# Misfit strain and the Landau potential of a (001) ferroelectric film

**Student:** The compiled cell edge of tetragonal PbTiO$_3$ is $a=$ 3.904 Å at 300 K (Wikipedia), and that of cubic SrTiO$_3$ is $b=$ 3.905 Å at room temperature (Yubo Zhang 2017). The mismatch is 0.0256 percent, so a PbTiO$_3$ film on SrTiO$_3$ should be nearly the bulk crystal.

**Lecturer:** That mismatch is taken against the wrong cell. The edge $a$ belongs to a polarised crystal and already contains its spontaneous strain. The misfit in the Landau potential counts from the unpolarised cubic cell of edge $a_0$:

$$u=\frac{b-a_0}{a_0}.$$

With electrostrictive coefficients $Q_{11}$ and $Q_{12}$, a stress-free crystal with polarisation $P$ along its $c$ axis has $a=a_0(1+Q_{12}P^2)$ and $c=a_0(1+Q_{11}P^2)$. Eliminating $P^2$ gives

$$a_0=\frac{Q_{11}a-Q_{12}c}{Q_{11}-Q_{12}}.$$

**Student:** And if that $u$ were zero, would I have the bulk crystal?

**Lecturer:** No. The film's quadratic coefficients depend on $u$, but its quartic coefficients are changed even at $u=0$. We shall derive

$$a_3^*=a_1-\frac{2Q_{12}u}{s_{11}+s_{12}},\qquad a_1^*=a_1-\frac{(Q_{11}+Q_{12})u}{s_{11}+s_{12}},\qquad a_{33}^*=a_{11}+\frac{Q_{12}^2}{s_{11}+s_{12}},$$

where $a_3^*$ multiplies $P_3^2$ (axis 3 is the film normal), $a_1^*$ multiplies $P_1^2+P_2^2$, and $a_{33}^*$ multiplies $P_3^4$.

**Student:** Fix the conventions first.

**Lecturer:** SI units, Voigt notation, engineering shear strains, energies per unit volume of the cubic reference. The stress-free crystal has the Landau energy

$$L=a_1\sum_i P_i^2+a_{11}\sum_i P_i^4+a_{12}(P_1^2P_2^2+P_2^2P_3^2+P_3^2P_1^2)+a_{111}\sum_i P_i^6,$$

with $a_1=(T-T_0)/(2\varepsilon_0C)$ and $a_{111}>0$. The spontaneous strains are

$$e_1=Q_{11}P_1^2+Q_{12}(P_2^2+P_3^2),\qquad e_6=Q_{44}P_1P_2,$$

and their cyclic partners. The film is uniformly polarised and sits between ideal short-circuited electrodes, so the field in it is zero. A thick substrate imposes $S_1=S_2=u$ and $S_6=0$. The top face is free, so $\sigma_3=\sigma_4=\sigma_5=0$.

## First derivation: solve for the stress

**Lecturer:** Start from the potential whose variables are polarisation and stress. With $\sigma_3=\sigma_4=\sigma_5=0$ it reads

$$G=L-\tfrac12 s_{11}(\sigma_1^2+\sigma_2^2)-s_{12}\sigma_1\sigma_2-\tfrac12 s_{44}\sigma_6^2-e_1\sigma_1-e_2\sigma_2-e_6\sigma_6 .$$

**Student:** Then I minimise $G$ over $P$ and I am done.

**Lecturer:** That is the rule at fixed stress, and here the in-plane strain is fixed. At constant temperature $dG=\sum_i E_i\,dP_i-\sum_j S_j\,d\sigma_j$. The function that is minimal at fixed $S_1,S_2,S_6$ is therefore the Legendre transform

$$\tilde G=G+u\sigma_1+u\sigma_2 ,$$

where the term $S_6\sigma_6$ has dropped out because $S_6=0$. The stresses follow from $S_j=-\partial G/\partial\sigma_j$:

$$s_{11}\sigma_1+s_{12}\sigma_2=u-e_1,\qquad s_{12}\sigma_1+s_{11}\sigma_2=u-e_2,\qquad s_{44}\sigma_6=-e_6 .$$

Adding and subtracting the first two gives

$$\sigma_1+\sigma_2=\frac{2u-e_1-e_2}{s_{11}+s_{12}},\qquad \sigma_1-\sigma_2=-\frac{e_1-e_2}{s_{11}-s_{12}} .$$

**Student:** The elastic terms in $G$ are negative. Your film seems to gain energy by being strained.

**Lecturer:** The transform reverses that sign. By the stress equations, $(u-e_1)\sigma_1+(u-e_2)\sigma_2-e_6\sigma_6$ is twice the quadratic form that $G$ subtracts. One copy is left over with a plus sign:

$$\tilde G=L+\tfrac14(s_{11}+s_{12})(\sigma_1+\sigma_2)^2+\tfrac14(s_{11}-s_{12})(\sigma_1-\sigma_2)^2+\tfrac12 s_{44}\sigma_6^2 .$$

Inserting the stresses,

$$\tilde G=L+\frac{(2u-e_1-e_2)^2}{4(s_{11}+s_{12})}+\frac{(e_1-e_2)^2}{4(s_{11}-s_{12})}+\frac{e_6^2}{2s_{44}} .$$

Now use $e_1+e_2=(Q_{11}+Q_{12})(P_1^2+P_2^2)+2Q_{12}P_3^2$ and $e_1-e_2=(Q_{11}-Q_{12})(P_1^2-P_2^2)$. Collecting powers,

$$\begin{aligned}\tilde G={}&\frac{u^2}{s_{11}+s_{12}}+a_1^*(P_1^2+P_2^2)+a_3^*P_3^2+a_{11}^*(P_1^4+P_2^4)+a_{33}^*P_3^4\\&+a_{12}^*P_1^2P_2^2+a_{13}^*(P_1^2+P_2^2)P_3^2+a_{111}\sum_iP_i^6 .\end{aligned}$$

The coefficients $a_1^*$, $a_3^*$ and $a_{33}^*$ are those announced, and the others are

$$a_{11}^*=a_{11}+\frac{(Q_{11}+Q_{12})^2}{4(s_{11}+s_{12})}+\frac{(Q_{11}-Q_{12})^2}{4(s_{11}-s_{12})},\qquad a_{13}^*=a_{12}+\frac{Q_{12}(Q_{11}+Q_{12})}{s_{11}+s_{12}},$$

$$a_{12}^*=a_{12}+\frac{(Q_{11}+Q_{12})^2}{2(s_{11}+s_{12})}-\frac{(Q_{11}-Q_{12})^2}{2(s_{11}-s_{12})}+\frac{Q_{44}^2}{2s_{44}} .$$

**Student:** A vanishing quadratic coefficient tells me where $P=0$ becomes unstable. It does not tell me that no polarised state wins earlier.

**Lecturer:** For that, take the four starred quartic coefficients to be positive. If $a_1^*\ge0$ and $a_3^*\ge0$, every polarisation term in $\tilde G$ is non-negative and the sixth-order one is positive for $P\ne0$, so $P=0$ is the unique minimum. If either quadratic coefficient is negative, a small polarisation along its axis lowers $\tilde G$. The paraelectric region therefore ends where the first of them reaches zero on cooling. Setting $a_3^*=0$ and $a_1^*=0$ gives

$$T_c(u)=T_0+\frac{4\varepsilon_0C\,Q_{12}}{s_{11}+s_{12}}\,u,\qquad T_a(u)=T_0+\frac{2\varepsilon_0C\,(Q_{11}+Q_{12})}{s_{11}+s_{12}}\,u .$$

Both are straight lines through $(u,T)=(0,T_0)$. For $Q_{12}<0<Q_{11}+Q_{12}$ and $s_{11}+s_{12}>0$, the upper line is $T_c$ under compression ($u<0$) and $T_a$ under tension ($u>0$). Between the two lines at $u<0$, $a_1^*>0$, so any in-plane component raises $\tilde G$ and the film is polarised along its normal. This is the $c$ phase.

**Student:** And the order of that transition?

**Lecturer:** Put $x=P_3^2$ and $P_1=P_2=0$. Apart from a constant,

$$f(x)=a_3^*x+a_{33}^*x^2+a_{111}x^3,\qquad x\ge0 .$$

If $a_{33}^*>0$, the minimum for $a_3^*<0$ is

$$x=\frac{-a_{33}^*+\sqrt{a_{33}^{*2}-3a_{111}a_3^*}}{3a_{111}},$$

which goes to zero continuously as $a_3^*\to0$. The transition is second order. If $a_{33}^*<0$, then at $a_3^*=a_{33}^{*2}/(4a_{111})$ the function becomes $f=a_{111}x(x-x_1)^2$ with $x_1=-a_{33}^*/(2a_{111})$. The states $x=0$ and $x=x_1$ then have equal energy, so $P_3$ jumps while $a_3^*$ is still positive. The transition is first order.

**Student:** At $u=0$ nothing pulls on the film, yet you change its quartic term.

**Lecturer:** Nothing pulls while $P=0$. Once $P_3$ grows, the crystal would change its in-plane size by the strain $Q_{12}P_3^2$, and the substrate forbids it. The energy of that refusal is $Q_{12}^2P_3^4/(s_{11}+s_{12})$, which is the added term in $a_{33}^*$.

## Second derivation: minimise the strain energy

**Student:** I would like to see it without a Legendre transform.

**Lecturer:** Then use no stress at all. Let the crystal polarise freely, at energy $L$, and deform it elastically until it fits the substrate. The elastic strain is $\eta_i=S_i-e_i$, and the energy in terms of stiffnesses is

$$F=L+\tfrac12c_{11}(\eta_1^2+\eta_2^2+\eta_3^2)+c_{12}(\eta_1\eta_2+\eta_2\eta_3+\eta_3\eta_1)+\tfrac12c_{44}(\eta_4^2+\eta_5^2+\eta_6^2).$$

The substrate fixes $\eta_1=u-e_1$, $\eta_2=u-e_2$ and $\eta_6=-e_6$. The film chooses the other three strains so that $F$ is least:

$$\eta_4=\eta_5=0,\qquad \eta_3=-\frac{c_{12}}{c_{11}}(\eta_1+\eta_2).$$

Write $m=(\eta_1+\eta_2)/2$ and $d=(\eta_1-\eta_2)/2$. Substitution gives

$$F=L+Mm^2+(c_{11}-c_{12})d^2+\tfrac12c_{44}e_6^2,\qquad M=c_{11}+c_{12}-\frac{2c_{12}^2}{c_{11}} .$$

**Student:** You still have to find the phases.

**Lecturer:** This time follow the stationary states instead of the coefficients. Let $\mathbf P=p\,\mathbf n$ with $\mathbf n$ a unit vector, and define

$$g(\mathbf n)=(Q_{11}+Q_{12})(n_1^2+n_2^2)+2Q_{12}n_3^2 .$$

Then $m=u-\tfrac12gp^2$ and $d=-\tfrac12(Q_{11}-Q_{12})(n_1^2-n_2^2)p^2$, so that

$$F=Mu^2+(a_1-Mug)p^2+Bp^4+a_{111}Dp^6,\qquad D=\sum_in_i^6,$$

$$\begin{aligned}B={}&a_{11}\sum_in_i^4+a_{12}(n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2)+\tfrac14Mg^2\\&+\tfrac14(c_{11}-c_{12})(Q_{11}-Q_{12})^2(n_1^2-n_2^2)^2+\tfrac12c_{44}Q_{44}^2n_1^2n_2^2 .\end{aligned}$$

A polarised equilibrium needs $\partial F/\partial p=0$ with $p>0$. Solving this condition for the temperature,

$$T=T_0+2\varepsilon_0C\left[Mu\,g(\mathbf n)-2B(\mathbf n)p^2-3a_{111}D(\mathbf n)p^4\right].$$

Take $B>0$ for every direction. Each polarised equilibrium then lies below $T_0+2\varepsilon_0C\,Mu\,g(\mathbf n)$. Since $n_1^2+n_2^2=1-n_3^2$, $g$ is linear in $n_3^2$, and the largest value of $ug$ occurs at one of the ends, $g=2Q_{12}$ (normal) or $g=Q_{11}+Q_{12}$ (in plane). No polarised equilibrium exists above the higher of

$$T_c=T_0+4\varepsilon_0C\,MQ_{12}u,\qquad T_a=T_0+2\varepsilon_0C\,M(Q_{11}+Q_{12})u .$$

Below the higher one, the $p^2$ coefficient is negative for the corresponding direction and $P=0$ is unstable. These are the paraelectric boundaries.

**Student:** They contain $M$, not $s_{11}+s_{12}$.

**Lecturer:** Inverting the cubic compliance matrix gives

$$M=\frac1{s_{11}+s_{12}},\qquad c_{11}-c_{12}=\frac1{s_{11}-s_{12}},\qquad c_{44}=\frac1{s_{44}} .$$

The $p^2$ coefficient $a_1-Mug$ is then $a_3^*$ along the normal and $a_1^*$ in the plane. The lines coincide with the earlier ones.

For the order of the $c$ transition, set $\mathbf n=(0,0,1)$. There $B=a_{11}+MQ_{12}^2=a_{33}^*$, and the equilibrium branch is

$$T_b(x)=T_c-2\varepsilon_0C\,(2a_{33}^*x+3a_{111}x^2),\qquad x=P_3^2,\qquad \frac{\partial F}{\partial x}=\frac{T-T_b(x)}{2\varepsilon_0C} .$$

If $a_{33}^*>0$, $T_b$ falls steadily from $T_c$. Each temperature on the branch has one $x$, and $x\to0$ as $T\to T_c$ from below: second order. If $a_{33}^*<0$, $T_b$ first rises above $T_c$. At $T=T_c$ the energy then decreases from $x=0$ up to $x=-2a_{33}^*/(3a_{111})$, so the polarisation at $T_c$ is already finite: first order.

## What each route assumes

**Student:** Both started from the same $L$. How independent are they?

**Lecturer:** They share the physical premises:

- a uniform film, zero field, a coherent interface and a free top face;
- linear elasticity, and spontaneous strain quadratic in $P$;
- $C$, $Q_{ij}$, $s_{ij}$ and the higher Landau coefficients independent of temperature and strain, which makes the lines straight;
- a sixth-order part $a_{111}\sum_iP_i^6$ with $a_{111}>0$.

**The first route** also assumes that the three in-plane stress equations can be solved, and it reads the boundaries from $\tilde G$ with positive starred quartic coefficients.

**The second route** assumes a positive definite strain energy, so that a minimum over the free strains exists. It needs $B(\mathbf n)>0$, which follows from positive starred quartic coefficients because they are the coefficients of $B$ when its squares are multiplied out.

The agreement tests the elimination of the elastic variables. It does not test the shared premises.

## PbTiO$_3$ on SrTiO$_3$ in numbers

**Student:** Then give me the misfit that you say I got wrong.

**Lecturer:** Apart from the lattice constants, all parameters here are assumed, so the results belong to a model film.

| Assumed parameter | Value | Unit |
|---|---|---|
| $T_0$ | 750 | K |
| $C$ | 1.5 × 10⁵ | K |
| $a_{11}$ | -7 × 10⁷ | J m$^5$ C$^{-4}$ |
| $a_{12}$ | 7.5 × 10⁸ | J m$^5$ C$^{-4}$ |
| $a_{111}$ | 2.6 × 10⁸ | J m$^9$ C$^{-6}$ |
| $Q_{11}$ | 0.09 | m$^4$ C$^{-2}$ |
| $Q_{12}$ | −0.026 | m$^4$ C$^{-2}$ |
| $Q_{44}$ | 0.07 | m$^4$ C$^{-2}$ |
| $s_{11}$ | 8 × 10⁻¹² | Pa$^{-1}$ |
| $s_{12}$ | -2.5 × 10⁻¹² | Pa$^{-1}$ |
| $s_{44}$ | 9 × 10⁻¹² | Pa$^{-1}$ |

With the compiled $c=$ 4.152 Å of PbTiO$_3$ at 300 K (Wikipedia), the cubic edge is $a_0=$ 3.960 Å. The misfit is $u=$ −1.38 percent: compression, where your comparison gave tension.

**Student:** So my number would have put the film on the wrong side of the diagram.

**Lecturer:** Yes, on the side where $T_a$ is the upper line. Per percent of misfit, $T_c$ changes by −251 K and $T_a$ by 309 K. Holding $u$ at the value just found while the temperature varies, $T_c=$ 1096 K and $T_a=$ 324 K. On cooling, this film enters the $c$ phase first.

Which instability does a film meet first on cooling, at a given misfit? The plot shows $T_c$ and $T_a$ against $u$ with the parameters of the table held fixed; the lines cross at $u=0$ and 750 K, and the higher one bounds the paraelectric region. Your mismatch lies just to the right of the crossing, where $T_a$ is higher, while the misfit counted from $a_0$ lies well to the left, where the film meets $T_c$ first and becomes polarised along its normal.

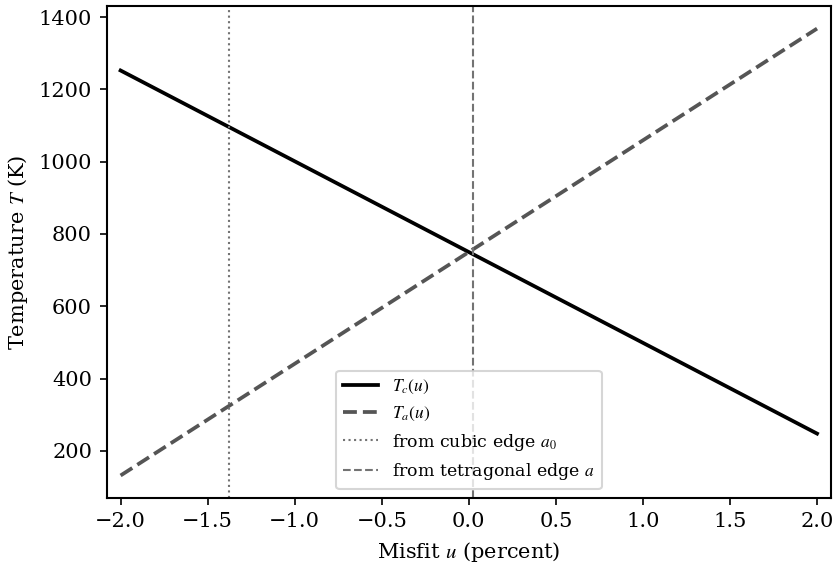

**Student:** Continuously, although $a_{11}$ is negative?

**Lecturer:** Clamping changes the sign: $a_{33}^*=$ 5.29 × 10⁷ J m$^5$ C$^{-4}$. The other three, in the same unit, are $a_{11}^*=$ 4.37 × 10⁸, $a_{12}^*=$ 7.54 × 10⁸ and $a_{13}^*=$ 4.47 × 10⁸. All four are positive, so the conditions of both derivations hold and the transition is second order. At 1000 K, between the two lines, the formula for $x$ gives $P_3=$ 0.398 C m$^{-2}$.